\section*{The bond and the rules of the model}

Two atoms, 1 and 2, are joined by a bond along $z$. We seek the $\pi$ part of its bond order from the couplings and angles of the atoms around it. Cover each solution and write down your prediction before you read it.

The following premises hold throughout.
\begin{itemize}
\item The orbitals are real and orthonormal. Atoms carry $s$ and $p$ orbitals, and hydrogen carries one $s$ orbital. Different orbitals of one atom are not coupled. The $p$ level of atoms 1 and 2 and the chemical potential both lie at zero energy.
\item Coupling acts between nearest neighbours alone, and atoms 1 and 2 have no common neighbour.
\item Towards a neighbour $k$, an end atom points the hybrid $\sqrt{1-p}\,|s\rangle+\sqrt{p}\,|p_\sigma\rangle$, where $p_\sigma$ lies along the bond to $k$. This hybrid couples with strength $h_{\sigma,k}$ to one normalised $\sigma$ orbital of $k$. Parallel $p$ orbitals perpendicular to that bond couple with strength $h_{\pi,k}$. For hydrogen $h_{\pi,k}=0$.
\item On the central bond, $\langle 1\alpha|H|2\beta\rangle=h_\pi\delta_{\alpha\beta}$ for $\alpha,\beta\in\{x,y\}$, with $h_\pi<0$.
\item The direction from an end atom to its neighbour $k$ has polar angle $\theta_k$ from the $z$ axis and azimuth $\phi_k$ about it. Sums over $k$ or $l$ run over the other neighbours of both ends.
\end{itemize}

With $\rho$ the density matrix for one spin, the $\pi$ bond order is
\begin{equation}
\Theta_\pi=2\sum_{\alpha=x,y}\rho_{1\alpha,2\alpha}.
\label{eq:def}
\end{equation}
A doubly filled orbital $(|1x\rangle+|2x\rangle)/\sqrt2$ has $\rho_{1x,2x}=1/2$ and so contributes 1.

\section*{Problem 1. One hop out and back}

An electron leaves $p_\alpha$ on an end atom, visits neighbour $k$ and returns to $p_\beta$ on the same atom. Find the $2\times2$ matrix $\mathbf M_k$ of this two-step process for $\alpha,\beta\in\{x,y\}$.

\emph{Predict first:} if $k$ lies on the $z$ axis, which coupling can appear?

\subsection*{Solution}

Let $\mathbf n$ be the unit vector towards $k$. The component of $p_\alpha$ along $\mathbf n$ is $n_\alpha$. It enters the hybrid with amplitude $\sqrt p$, so it reaches the $\sigma$ orbital of $k$ with amplitude $\sqrt p\,h_{\sigma,k}n_\alpha$. The two components perpendicular to $\mathbf n$ each couple with $h_{\pi,k}$. Summing over the orbitals of $k$ gives
\begin{equation}
(\mathbf M_k)_{\alpha\beta}=p\,h_{\sigma,k}^2\,n_\alpha n_\beta+h_{\pi,k}^2(\delta_{\alpha\beta}-n_\alpha n_\beta).
\end{equation}
Insert $n_x=\sin\theta_k\cos\phi_k$ and $n_y=\sin\theta_k\sin\phi_k$, and define
\begin{equation}
c_k=p\,h_{\sigma,k}^2-h_{\pi,k}^2 .
\label{eq:c}
\end{equation}
Then
\begin{equation}
\mathbf M_k=h_{\pi,k}^2\mathbf 1+c_k\sin^2\theta_k
\begin{pmatrix}\cos^2\phi_k&\cos\phi_k\sin\phi_k\\ \cos\phi_k\sin\phi_k&\sin^2\phi_k\end{pmatrix}.
\label{eq:M}
\end{equation}
For $k$ on the axis, $\sin\theta_k=0$ and $h_{\pi,k}$ alone survives.

\section*{Problem 2. A starting block that treats both ends alike}

Matrix recursion starts from a block of orbitals and lets $H$ generate the next block. Take the two columns
\begin{equation}
|U_\alpha\rangle=\frac{|1\alpha\rangle+i\,|2\alpha\rangle}{\sqrt2},\qquad \alpha=x,y .
\end{equation}
Compute $U^\dagger HU$ and $\mathbf S=U^\dagger H^2U$.

\emph{Predict first:} the factor $i$ puts the ends a quarter cycle out of phase. What does this do to the mean energy of the block?

\subsection*{Solution}

The on-site terms are zero, and the two cross terms cancel:
\begin{equation}
U^\dagger HU=\tfrac12(i h_\pi-i h_\pi)\mathbf 1=0 .
\end{equation}
In $\mathbf S$, a cross term $\langle1\alpha|H^2|2\beta\rangle$ needs an intermediate orbital coupled to both $|1\alpha\rangle$ and $|2\beta\rangle$. An orbital on atom 1 or 2 fails, because it would need a coupling within one atom. An orbital on a third atom fails, because there is no common neighbour. Each end therefore contributes its own return processes with weight $1/2$. The return through the opposite end gives $h_\pi^2\mathbf 1$ for both atoms, and the other neighbours give their $\mathbf M_k$:
\begin{equation}
\mathbf S=h_\pi^2\mathbf 1+\tfrac12\sum_k\mathbf M_k .
\label{eq:S}
\end{equation}
Each $\mathbf M_k$ is a sum of squared amplitudes and has no negative eigenvalue. With $h_\pi\neq0$, $\mathbf S$ is thus positive definite and has a positive definite square root $\mathbf b=\mathbf S^{1/2}$.

\section*{Problem 3. Close the recursion and read off the bond order}

The second block is $V=HU\mathbf b^{-1}$. Close the recursion after it, with $V^\dagger HV$ set to zero. Fill the states below zero energy and find $\Theta_\pi$.

\emph{Predict first:} for a bond without other neighbours, $\mathbf b=|h_\pi|\mathbf 1$. Which value must $\Theta_\pi$ take?

\subsection*{Solution}

The columns of $V$ are orthonormal, since $V^\dagger V=\mathbf b^{-1}\mathbf S\mathbf b^{-1}=\mathbf 1$. They are orthogonal to $U$, since $U^\dagger HU=0$. In the basis $(U,V)$ the closed Hamiltonian is
\begin{equation}
\mathbf K=\begin{pmatrix}0&\mathbf b\\ \mathbf b&0\end{pmatrix}.
\end{equation}
If $\mathbf b\,\mathbf e=b\,\mathbf e$ with $|\mathbf e|=1$, then $(\mathbf e,-\mathbf e)/\sqrt2$ has energy $-b$ and $(\mathbf e,\mathbf e)/\sqrt2$ has energy $+b$. Filling the lower state for both eigenvectors gives
\begin{equation}
\boldsymbol\rho_K=\frac12\begin{pmatrix}\mathbf 1&-\mathbf 1\\-\mathbf 1&\mathbf 1\end{pmatrix}.
\label{eq:rho}
\end{equation}

\emph{Pause:} we need an element between atoms 1 and 2, but $U$ mixes them. Which second combination isolates it?

Take the opposite phase, $|W_\alpha\rangle=(|1\alpha\rangle-i|2\alpha\rangle)/\sqrt2$. For the real symmetric density matrix of the full problem,
\begin{equation}
\operatorname{tr}U^\dagger\rho W=\tfrac12\sum_\alpha(\rho_{1\alpha,1\alpha}-\rho_{2\alpha,2\alpha})-i\sum_\alpha\rho_{1\alpha,2\alpha},
\end{equation}
so that, by Eq.~(\ref{eq:def}),
\begin{equation}
\Theta_\pi=-2\operatorname{Im}\operatorname{tr}U^\dagger\rho W .
\label{eq:read}
\end{equation}
Now replace $\rho$ by the density matrix of the closed recursion. Two overlaps are needed. The first is $U^\dagger W=0$. The second follows from $U^\dagger HW=-ih_\pi\mathbf 1$:
\begin{equation}
V^\dagger W=\mathbf b^{-1}U^\dagger HW=-ih_\pi\mathbf b^{-1}.
\end{equation}
With the off-diagonal block $-\mathbf 1/2$ of Eq.~(\ref{eq:rho}),
\begin{equation}
U^\dagger\rho W=-\tfrac12V^\dagger W=\tfrac{i}{2}h_\pi\mathbf b^{-1}.
\end{equation}
Equation~(\ref{eq:read}) and $h_\pi<0$ then yield
\begin{equation}
\Theta_\pi=|h_\pi|\operatorname{tr}\mathbf b^{-1}.
\label{eq:trace}
\end{equation}
The bond without other neighbours has $\Theta_\pi=2$, one for each of its two $\pi$ orbitals.

\section*{Problem 4. Make the angles explicit}

Find the eigenvalues $b_\pm^2$ of $\mathbf S$ and show that $\Theta_\pi$ does not depend on the choice of the $x$ and $y$ axes.

\emph{Predict first:} a $p_x$ or $p_y$ orbital turned by half a revolution about $z$ changes sign. Should $\phi_k$ or $2\phi_k$ appear?

\subsection*{Solution}

Write $\cos^2\phi=(1+\cos2\phi)/2$, $\sin^2\phi=(1-\cos2\phi)/2$ and $\cos\phi\sin\phi=\tfrac12\sin2\phi$ in Eq.~(\ref{eq:M}). Equation~(\ref{eq:S}) separates into an isotropic and a traceless part,
\begin{equation}
\mathbf S=(h_\pi^2+A)\mathbf 1+\begin{pmatrix}X&Y\\Y&-X\end{pmatrix},
\end{equation}
with
\begin{align}
A&=\tfrac14\sum_k\left[c_k\sin^2\theta_k+2h_{\pi,k}^2\right],\\
X&=\tfrac14\sum_kc_k\sin^2\theta_k\cos2\phi_k,\\
Y&=\tfrac14\sum_kc_k\sin^2\theta_k\sin2\phi_k .
\end{align}
The traceless part has eigenvalues $\pm B$ with $B=\sqrt{X^2+Y^2}$. Since $\cos2\phi_k\cos2\phi_l+\sin2\phi_k\sin2\phi_l=\cos2(\phi_k-\phi_l)$,
\begin{equation}
B^2=\tfrac1{16}\sum_{k,l}c_kc_l\sin^2\theta_k\sin^2\theta_l\cos2(\phi_k-\phi_l).
\label{eq:B}
\end{equation}
The trace in Eq.~(\ref{eq:trace}) becomes a sum over two eigenvalues:
\begin{equation}
\boxed{\;\Theta_\pi=\sum_{\pm}\frac{|h_\pi|}{b_\pm},\qquad b_\pm^2=h_\pi^2+A\pm B\;}
\label{eq:main}
\end{equation}
Turning the $x$ and $y$ axes about the bond shifts every azimuth by the same angle. The differences in Eq.~(\ref{eq:B}) stay the same, and so does $\Theta_\pi$. The polar angles are measured from the bond itself, so turning the whole structure in space leaves $\Theta_\pi$ unchanged as well.

\section*{Problem 5. Flat surroundings}

Let all neighbours lie in one plane with the bond, and let $\sum_kc_k\sin^2\theta_k\ge0$. Simplify $b_\pm$.

\emph{Predict first:} one of the two $\pi$ orbitals stands perpendicular to the plane. Can $h_{\sigma,k}$ influence it?

\subsection*{Solution}

Choose the plane as $xz$. Each azimuth is $0$ or $\pi$, so each cosine in Eq.~(\ref{eq:B}) equals 1 and
\begin{equation}
B=\tfrac14\sum_kc_k\sin^2\theta_k .
\end{equation}
It follows that
\begin{align}
b_-^2&=h_\pi^2+\tfrac12\sum_kh_{\pi,k}^2,\label{eq:out}\\
b_+^2&=b_-^2+\tfrac12\sum_kc_k\sin^2\theta_k .\label{eq:in}
\end{align}
The branch $b_-$ belongs to $p_y$, perpendicular to the plane, and contains no $\sigma$ coupling. The branch $b_+$ belongs to $p_x$, which lies in the plane and meets the $\sigma$ bonds of the neighbours. If $n$ neighbours have $h_{\pi,k}=h_\pi$ and the others have $h_{\pi,k}=0$, the perpendicular part is
\begin{equation}
\Theta_-=\frac{1}{\sqrt{1+n/2}} .
\label{eq:n}
\end{equation}

\section*{Problem 6. Graphene and benzene}

Apply the result to a carbon--carbon bond in a flat graphene sheet and in a benzene ring, with all bond angles equal to $2\pi/3$. As assumed model parameters, the same for both systems, take $p=2/3$ (an $sp^2$ hybrid), $|h_\pi|=$ 2.5 eV and $|h_\sigma|=$ 10 eV between carbon atoms, and $|h_{\sigma,\mathrm H}|=$ 8 eV between carbon and hydrogen.

\emph{Predict first:} count the carbon neighbours of both ends. Which system has the larger $\Theta_-$?

\subsection*{Solution}

For each neighbour $\sin^2\theta_k=3/4$. Equation~(\ref{eq:c}) gives $c_{\mathrm C}=p\,h_\sigma^2-h_\pi^2=$ 60.4 eV$^2$ for carbon and $c_{\mathrm H}=p\,h_{\sigma,\mathrm H}^2=$ 42.7 eV$^2$ for hydrogen. Both are positive, so Eqs.~(\ref{eq:out}) and (\ref{eq:in}) apply.

In graphene the two ends have four other neighbours, all carbon:
\begin{equation}
b_-^2=3h_\pi^2,\qquad b_+^2=3h_\pi^2+\tfrac32c_{\mathrm C}.
\end{equation}
In benzene each end has one other carbon neighbour and one hydrogen neighbour:
\begin{equation}
b_-^2=2h_\pi^2,\qquad b_+^2=2h_\pi^2+\tfrac34(c_{\mathrm C}+c_{\mathrm H}).
\end{equation}
The bond orders of the model are
\begin{center}
\begin{tabular}{lccc}
bond & $\Theta_-$ (perpendicular) & $\Theta_+$ (in plane) & $\Theta_\pi$\\
\hline
graphene & 0.577 & 0.239 & 0.816\\
benzene & 0.707 & 0.264 & 0.971
\end{tabular}
\end{center}
The perpendicular values are $1/\sqrt3$ and $1/\sqrt2$. They depend on the number of conjugated neighbours and on none of the assumed couplings. The in-plane values do depend on them.

\section*{Problem 7. Twist the graphene bond}

Keep all couplings and polar angles of the graphene bond, but turn the neighbours of atom 2 about the bond by an angle $\delta$. How does $\Theta_\pi$ respond?

\emph{Predict first:} which of $A$ and $B$ notices the twist?

\subsection*{Solution}

The sum $A$ contains no azimuth and stays fixed. Let $q=2c_{\mathrm C}\cdot\tfrac34$ be the sum of $c_k\sin^2\theta_k$ at one end. Pairs at the same end have cosine 1, and pairs at opposite ends have $\cos2\delta$:
\begin{equation}
B^2=\tfrac1{16}\left(2q^2+2q^2\cos2\delta\right)=\tfrac14q^2\cos^2\delta,
\qquad B=\tfrac34c_{\mathrm C}|\cos\delta| .
\end{equation}
The function $x^{-1/2}$ is convex, so the sum of its values at $h_\pi^2+A+B$ and $h_\pi^2+A-B$ grows with $B$. The flat bond thus has the largest $\Theta_\pi$, and the bond at $\delta=\pi/2$ the smallest. With the same assumed couplings, $\Theta_\pi$ falls from 0.816 to 0.625.

The plot below shows $\Theta_\pi$ and its two parts $|h_\pi|/b_\pm$ against the twist angle, with $p=2/3$, $|h_\pi|=$ 2.5 eV, $|h_\sigma|=$ 10 eV and all polar angles held fixed. The part $|h_\pi|/b_-$ falls by more than $|h_\pi|/b_+$ rises, and the two meet at $\delta=\pi/2$, where $B=0$.

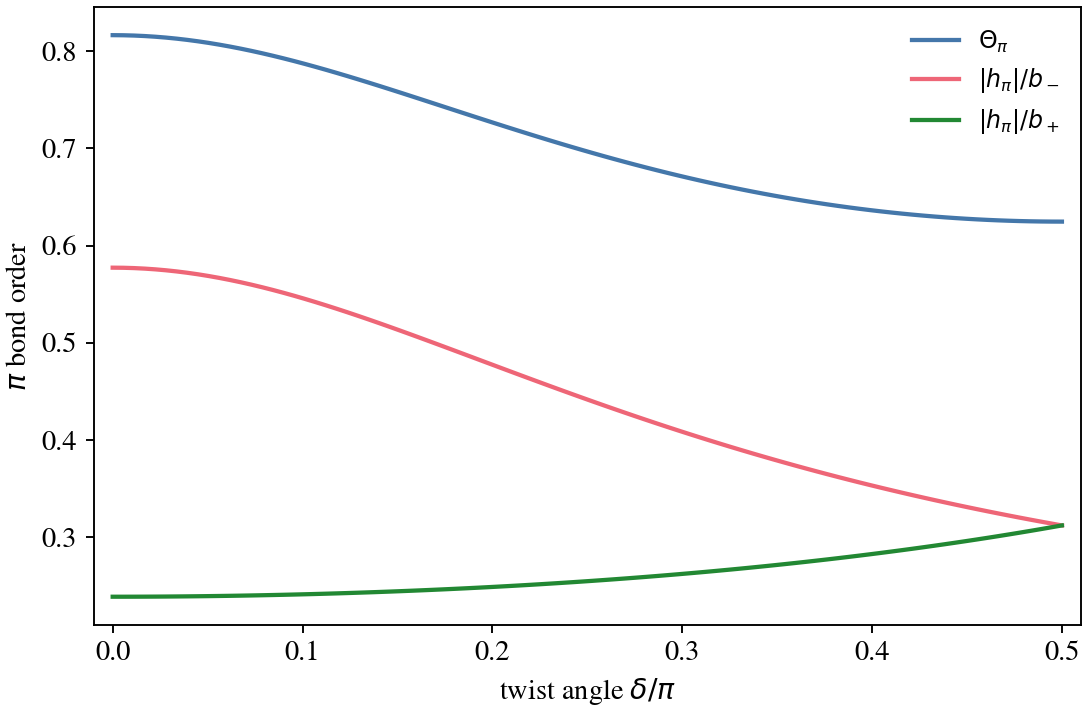

\section*{Problem 8. Check the perpendicular part against the full solution}

In a flat system, reflection in the plane separates the perpendicular $p$ orbitals from all others. Solve their nearest-neighbour model for the whole ring and the whole sheet, with one electron per orbital, and compare with $\Theta_-$.

\emph{Predict first:} all carbon--carbon bonds are equivalent. Which single quantity then fixes the bond order?

\subsection*{Solution}

The total energy does. Each of $N_b$ equivalent bonds contributes $2h_\pi\Theta$, counting both spins and both off-diagonal elements, so $\Theta=E/(2N_bh_\pi)$.

The benzene ring has levels $2h_\pi\cos(2\pi m/6)$. The three lowest, $2h_\pi$, $h_\pi$ and $h_\pi$, are doubly filled. Hence $E=8h_\pi$ and, with $N_b=6$, $\Theta=2/3$.

The graphene sheet has levels $\pm|h_\pi||1+e^{iu}+e^{iv}|$, where $u$ and $v$ are independent Bloch phases. The lower band is filled and there are three bonds per cell, so $\Theta$ is one third of the mean of $|1+e^{iu}+e^{iv}|$. Put $t=u/2$ and $r=|1+e^{iu}|$, which equals $2\cos t$ for $0\le t\le\pi/2$. The mean over $v$ follows from
\begin{equation}
|r+e^{iv}|^2=(1+r)^2-4r\sin^2(v/2).
\end{equation}
With $E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2s}\,ds$,
\begin{equation}
\Theta=\frac13\left(\frac2\pi\right)^2\int_0^{\pi/2}(1+r)\,E\!\left(\frac{4r}{(1+r)^2}\right)dt .
\end{equation}
The integral gives $\Theta=$ 0.525. The closed recursion, with $1/\sqrt3$ and $1/\sqrt2$, lies above the full solution by 10.0 per cent for graphene and by 6.1 per cent for benzene. It gives the same order of the two systems: the perpendicular $\pi$ bond order is larger in benzene than in graphene.